# Current steps of a gate-controlled diode under a transfer gate

## Problem

A silicon image-sensor test array contains 100000 transfer gates in parallel. Each gate covers uniformly doped p-type silicon next to an n⁺ floating diffusion. The photodiode implant is left out, so the gate and the floating diffusion form a gate-controlled diode. All floating diffusions are held at the reverse bias $V_R$, positive with respect to the substrate. The array is dark.

| Quantity | Symbol | Value | Origin |
|---|---|---|---|
| Temperature | $T$ | 300 K | given |
| Reverse bias | $V_R$ | 2 V | given |
| Length of one gate | $L$ | 700 nm | given |
| Width of one gate | $Z$ | 800 nm | given |
| Acceptor density | $N$ | 10¹⁷ cm⁻³ | given |
| Oxide thickness | $t_{ox}$ | 7 nm | given |
| Relative permittivity of Si | $\varepsilon_r$ | 11.7 | compiled value, Ioffe Institute, 300 K |
| Band gap of Si | $E_g$ | 1.12 eV | compiled value, Dahvyd Wing 2021, 300 K |
| Relative permittivity of the oxide | $\varepsilon_{ox}$ | 3.9 | assumed |
| Intrinsic density | $n_i$ | 10¹⁰ cm⁻³ | assumed |
| Capture cross-section, both carriers | $\sigma$ | 10⁻¹⁵ cm² | assumed |
| Thermal velocity, both carriers | $v_{th}$ | 10⁷ cm/s | assumed |
| Interface trap density, uniform in energy | $D_{it}$ | 10¹⁰ cm⁻² eV⁻¹ | assumed |
| Bulk generation lifetime | $\tau_g$ | 2 × 10⁻⁵ s | assumed |

Find

1. the current from the depleted surface under the gates;
2. the band bending and gate voltage at which this current switches on and off;
3. the bulk generation current that remains on inversion, first as an upper estimate and then with the generating width;
4. the drop in current between the depleted plateau and inversion, and the error made by reading this drop as the surface current alone.

The currents below are those of this model array, since they rest on the assumed parameters.

## Conventions and premises

The elementary charge is $q>0$, and $V_t=kT/q$. The depth $x$ runs from the oxide interface into the silicon. The band bending $\psi(x)$ is measured from the neutral substrate and is positive where the bands bend down; its surface value is $\psi_s$. The gate voltage $V_G$ is measured from the substrate, and $V_{FB}$ is its flat-band value. Reverse currents are counted as positive.

The premises are:

- Carriers obey Boltzmann statistics, and the intrinsic level lies at midgap.
- Both quasi-Fermi levels are flat through the depletion layer, the electron level lying $qV_R$ below the hole level.
- The depletion layer is one-dimensional, and mobile charge is left out of its space charge up to the inversion point.
- Beyond the inversion point the band bending is held at its value there.
- Generation at midgap traps in the depleted bulk and at interface traps is counted. Diffusion from the neutral substrate and the current of the floating diffusion's own junction are left out.

The doping fixes the bulk potential $\phi_B$ through $N=n_i e^{\phi_B/V_t}$. With

$$V_t=\frac{kT}{q},\qquad \phi_B=V_t\ln\frac{N}{n_i},$$

the data give $V_t$ = 0.0259 V and $\phi_B$ = 0.417 V. The flat quasi-Fermi levels then give the carrier densities

$$p=n_i\,e^{(\phi_B-\psi)/V_t},\qquad n=n_i\,e^{(\psi-\phi_B-V_R)/V_t},\qquad pn=n_i^2e^{-V_R/V_t}.$$

At the surface, $n_s=N$ when $\psi_s=2\phi_B+V_R$. This is the inversion point. The reverse bias shifts it by $V_R$ because it lowers the electron quasi-Fermi level by $qV_R$.

## Step 1: generation through one trap

Let a trap at energy $E$ be occupied by an electron with probability $f$, and let $z=(E-E_i)/kT$, where $E_i$ is the intrinsic level. Detailed balance in equilibrium sets the emission rates to $\sigma v_{th}n_1$ for electrons and $\sigma v_{th}p_1$ for holes, with $n_1=n_ie^{z}$ and $p_1=n_ie^{-z}$. In the steady state the trap emits electrons and holes at the same net rate $r$:

$$r=\sigma v_{th}\left[f n_1-(1-f)n\right]=\sigma v_{th}\left[(1-f)p_1-fp\right].$$

Solving for the occupancy gives

$$f=\frac{n+p_1}{n+p+n_1+p_1}.$$

Inserting this into either form of $r$, and using $n_1p_1=n_i^2$, gives

$$r=\sigma v_{th}\,\frac{n_i^2-pn}{n+p+2n_i\cosh z}.$$

Each event sends one electron to the floating diffusion and one hole to the substrate, so it carries one charge $q$ through the external circuit.

## Step 2: the depleted surface

The interface holds $D_{it}\,dE=D_{it}kT\,dz$ traps per area in the interval $dE$. Summing $r$ over them gives the surface generation rate per area

$$U_s=\sigma v_{th}D_{it}kT\,n_i\left(1-e^{-V_R/V_t}\right)G(b),$$

$$G(b)=\int_{-\infty}^{\infty}\frac{dz}{2\cosh z+2b},\qquad b=\frac{n_s+p_s}{2n_i}.$$

The traps end at the band edges, $|z|=a=E_g/(2kT)$. Since $\cosh z>e^{|z|}/2$, the two tails added by the infinite limits contribute less than $2e^{-a}$ = 7.82 × 10⁻¹⁰ to $G$.

The substitution $t=e^z$ turns the integral into

$$G(b)=\int_0^\infty\frac{dt}{t^2+2bt+1}.$$

When $\psi_s$ lies between $\phi_B$ and $\phi_B+V_R$, many $V_t$ from either, both carrier densities are far below $n_i$, so $b\to0$ and $G(0)=\pi/2$. At the given bias $e^{-V_R/V_t}$ is 2.52 × 10⁻³⁴, and the bracket is set to 1. Hence

$$U_s=\tfrac12 n_is_0,\qquad s_0=\pi\sigma v_{th}kT\,D_{it},\qquad I_s=\tfrac12\,q\,n_i\,s_0\,A_g.$$

The factor $\tfrac12$ belongs to this definition of $s_0$.

**Numbers.** The thermal energy is $kT$ = 0.0259 eV, so $kT\,D_{it}$ = 2.59 × 10⁸ cm⁻². Multiplying by $\pi\sigma v_{th}$ = 3.14 × 10⁻⁸ cm³/s gives

$s_0$ = 8.12 cm/s.

The total gate area, 100000 times $LZ$, is $A_g$ = 5.60 × 10⁻⁴ cm². The surface current is therefore

**$I_s$ = 3.64 × 10⁻¹² A**,

which is 227 electrons per second for each gate.

## Step 3: where the surface current switches on and off

For $b>1$ write $b=\cosh u$ with $u>0$. The denominator factors into $(t+e^{u})(t+e^{-u})$, and partial fractions give

$$G=\frac{1}{2\sinh u}\left[\ln\frac{t+e^{-u}}{t+e^{u}}\right]_0^\infty=\frac{u}{\sinh u}.$$

The surface current has half its plateau value when $u/\sinh u=\pi/4$. The root is $u_h$ = 1.23. Near either end of the plateau one carrier dominates, and its density at the half point is $2n_i\cosh u_h$. With

$$\ell=\ln(2\cosh u_h),$$

which equals 1.31, the carrier densities give

$$\psi_{on}=\phi_B-\ell V_t,\qquad \psi_{off}=\phi_B+V_R+\ell V_t.$$

The plateau therefore has a full width at half height of $V_R+2\ell V_t$ = 2.07 V on the scale of band bending. Its middle lies at $\psi_m=\phi_B+V_R/2$, where $n_s=p_s=n_ie^{-V_R/(2V_t)}$.

To place these points on the gate-voltage axis, solve Poisson's equation in the depletion layer. With $\varepsilon_s=\varepsilon_r\varepsilon_0$ and both $\psi$ and $d\psi/dx$ zero at $x=W$,

$$\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon_s}\quad\Rightarrow\quad \psi(x)=\frac{qN}{2\varepsilon_s}(W-x)^2,\qquad W=\sqrt{\frac{2\varepsilon_s\psi_s}{qN}}.$$

The depletion charge per area has magnitude $qNW$. The oxide capacitance per area is $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}$ = 4.93 × 10⁻⁷ F/cm². The voltage across silicon and oxide is then

$$V_G-V_{FB}=\psi_s+\frac{qNW}{C_{ox}}=\psi_s+\frac{\sqrt{2q\varepsilon_sN\psi_s}}{C_{ox}}.$$

| Point | $\psi_s$ (V) | $V_G-V_{FB}$ (V) |
|---|---|---|
| Surface current half on | 0.383 | 0.611 |
| Middle of the plateau | 1.42 | 1.86 |
| Surface current half off | 2.45 | 3.03 |
| Inversion, $n_s=N$ | 2.83 | 3.46 |

This balance leaves out the change of charge in the interface traps. The traps number $D_{it}E_g$ per area, and each changes its charge by at most $q$. The shift of a gate voltage is thus at most $qD_{it}E_g/C_{ox}$ = 0.00364 V.

The surface current is already half gone before inversion. The distance from that point to inversion is $2\phi_B+V_R-\psi_{off}=\phi_B-\ell V_t$ = 0.383 V of band bending. At the inversion point $n_s=N$, so $b=N/(2n_i)$ with $p_s$ left out, and the remaining fraction of $I_s$ is

$$\frac{G(b)}{G(0)}=\frac{2}{\pi}\,\frac{u_N}{\sinh u_N},\qquad \cosh u_N=\frac{N}{2n_i}.$$

Its value is 2.05 × 10⁻⁶. The surface term is set to zero there. The large electron density in the denominator of $r$ lowers the generation rate of every trap.

At flat band $p_s=N$, and the hole density lowers the rate in the same way. Since $pn\ge0$ and $n_s\ge0$, the surface current there is at most the same fraction of $I_s$. The gate-area current therefore starts from a baseline that is also set to zero: at flat band the depletion width vanishes too.

## Step 4: the bulk current that remains

For a density $N_t$ of midgap traps, $z=0$. With $\tau_0=1/(\sigma v_{th}N_t)$, where $\sigma$ and $v_{th}$ now refer to the bulk traps, Step 1 gives the generation rate per volume

$$U=\frac{n_i^2-pn}{\tau_0(n+p+2n_i)}\le\frac{n_i}{2\tau_0}=\frac{n_i}{\tau_g},\qquad \tau_g=2\tau_0.$$

The inequality holds because $n$ and $p$ are non-negative. Integrating the bound over the whole depletion width gives the upper estimate on inversion

$$I_W=\frac{q\,n_iA_gW_{inv}}{\tau_g},\qquad W_{inv}=\sqrt{\frac{2\varepsilon_s(2\phi_B+V_R)}{qN}}.$$

**Numbers.** The band bending is $2\phi_B+V_R$ = 2.83 V, and the width is $W_{inv}$ = 191 nm. The maximum generation rate is $n_i/\tau_g$ = 5.00 × 10¹⁴ cm⁻³ s⁻¹. Multiplying by $qA_gW_{inv}$ gives

**$I_W$ = 8.59 × 10⁻¹³ A**.

### The generating width

The bound counts the edges of the layer at full rate, although carriers suppress generation there. With $e^{-V_R/V_t}$ left out, the local rate relative to its maximum is

$$\frac{U\tau_g}{n_i}=\frac{1}{1+(n+p)/(2n_i)}.$$

It falls to one half where the dominant carrier density is $2n_i$. On the substrate side this happens at $\psi=\phi_B-V_t\ln2$, and on the surface side at $\psi=\phi_B+V_R+V_t\ln2$. Replace the smooth profile by full generation between these two points and none outside. A band bending $\psi$ occurs at the distance $\sqrt{2\varepsilon_s\psi/(qN)}$ from the depletion edge, so the generating width on inversion is

$$W_{g,inv}=\sqrt{\frac{2\varepsilon_s}{qN}}\left[\sqrt{\phi_B+V_R+V_t\ln2}-\sqrt{\phi_B-V_t\ln2}\right].$$

This gives 106 nm. Direct integration of the smooth rate over the depletion layer gives 106 nm. The bulk current with the generating width is

**$I_{g,inv}=q\,n_iA_gW_{g,inv}/\tau_g$ = 4.74 × 10⁻¹³ A**,

so the upper estimate exceeds it by a factor of 1.81.

## Step 5: the drop in current

In the middle of the plateau the surface carriers do not suppress bulk generation, and the layer has a suppressed edge on the substrate side alone. Its generating width is

$$W_{g,m}=\sqrt{\frac{2\varepsilon_s}{qN}}\left[\sqrt{\phi_B+V_R/2}-\sqrt{\phi_B-V_t\ln2}\right],$$

which is 63.5 nm. The corresponding bulk current follows from the same product $q\,n_iA_gW_g/\tau_g$.

| State | Surface current (A) | Bulk current (A) | Sum (A) |
|---|---|---|---|
| Flat band | 0 | 0 | 0 |
| Middle of the plateau | 3.64 × 10⁻¹² | 2.85 × 10⁻¹³ | 3.93 × 10⁻¹² |
| Inversion | 0 | 4.74 × 10⁻¹³ | 4.74 × 10⁻¹³ |

The drop from the middle of the plateau to inversion is

$$\Delta I=I_s-\frac{q\,n_iA_g}{\tau_g}\left(W_{g,inv}-W_{g,m}\right).$$

Its value is **$\Delta I$ = 3.45 × 10⁻¹² A**. The bulk current grows while the surface current disappears, so the drop is smaller than $I_s$. Reading the drop as the surface current would give $2\Delta I/(q\,n_iA_g)$ = 7.70 cm/s in place of $s_0$ = 8.12 cm/s. This is too low by 5.18 percent. Adding the change of the bulk current back to $\Delta I$ removes the error:

$$s_0=\frac{2\,\Delta I}{q\,n_iA_g}+\frac{2\left(W_{g,inv}-W_{g,m}\right)}{\tau_g}.$$

The second term is 0.421 cm/s. The interface trap density then follows from $D_{it}=s_0/(\pi\sigma v_{th}kT)$, which returns the 1.00 × 10¹⁰ cm⁻² eV⁻¹ of the data table.

The summed current keeps rising slowly along the plateau, because the bulk current grows while the surface current stays constant, and it drops to the bulk current alone before inversion. The three currents are plotted against gate voltage at $V_R$ = 2 V, $D_{it}$ = 10¹⁰ cm⁻² eV⁻¹ and $\tau_g$ = 2 × 10⁻⁵ s, with the bulk current taken from the generating width at each gate voltage.

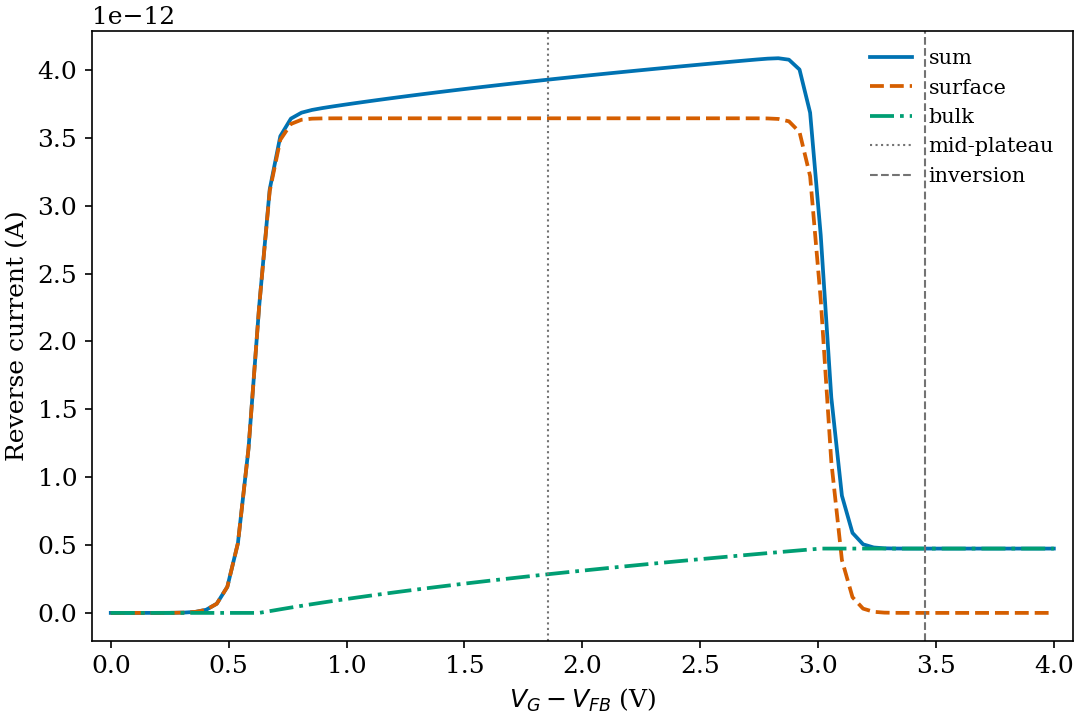

## Answers

1. In the middle of the plateau the depleted surface adds $I_s=\tfrac12qn_is_0A_g$ = 3.64 × 10⁻¹² A.
2. This current is half on at $V_G-V_{FB}$ = 0.611 V and half off at 3.03 V. Inversion follows at 3.46 V.
3. The bulk current on inversion is at most 8.59 × 10⁻¹³ A, and 4.74 × 10⁻¹³ A with the generating width.
4. The drop from the middle of the plateau is 3.45 × 10⁻¹² A. Read as the surface current alone, it underestimates $s_0$ by 5.18 percent.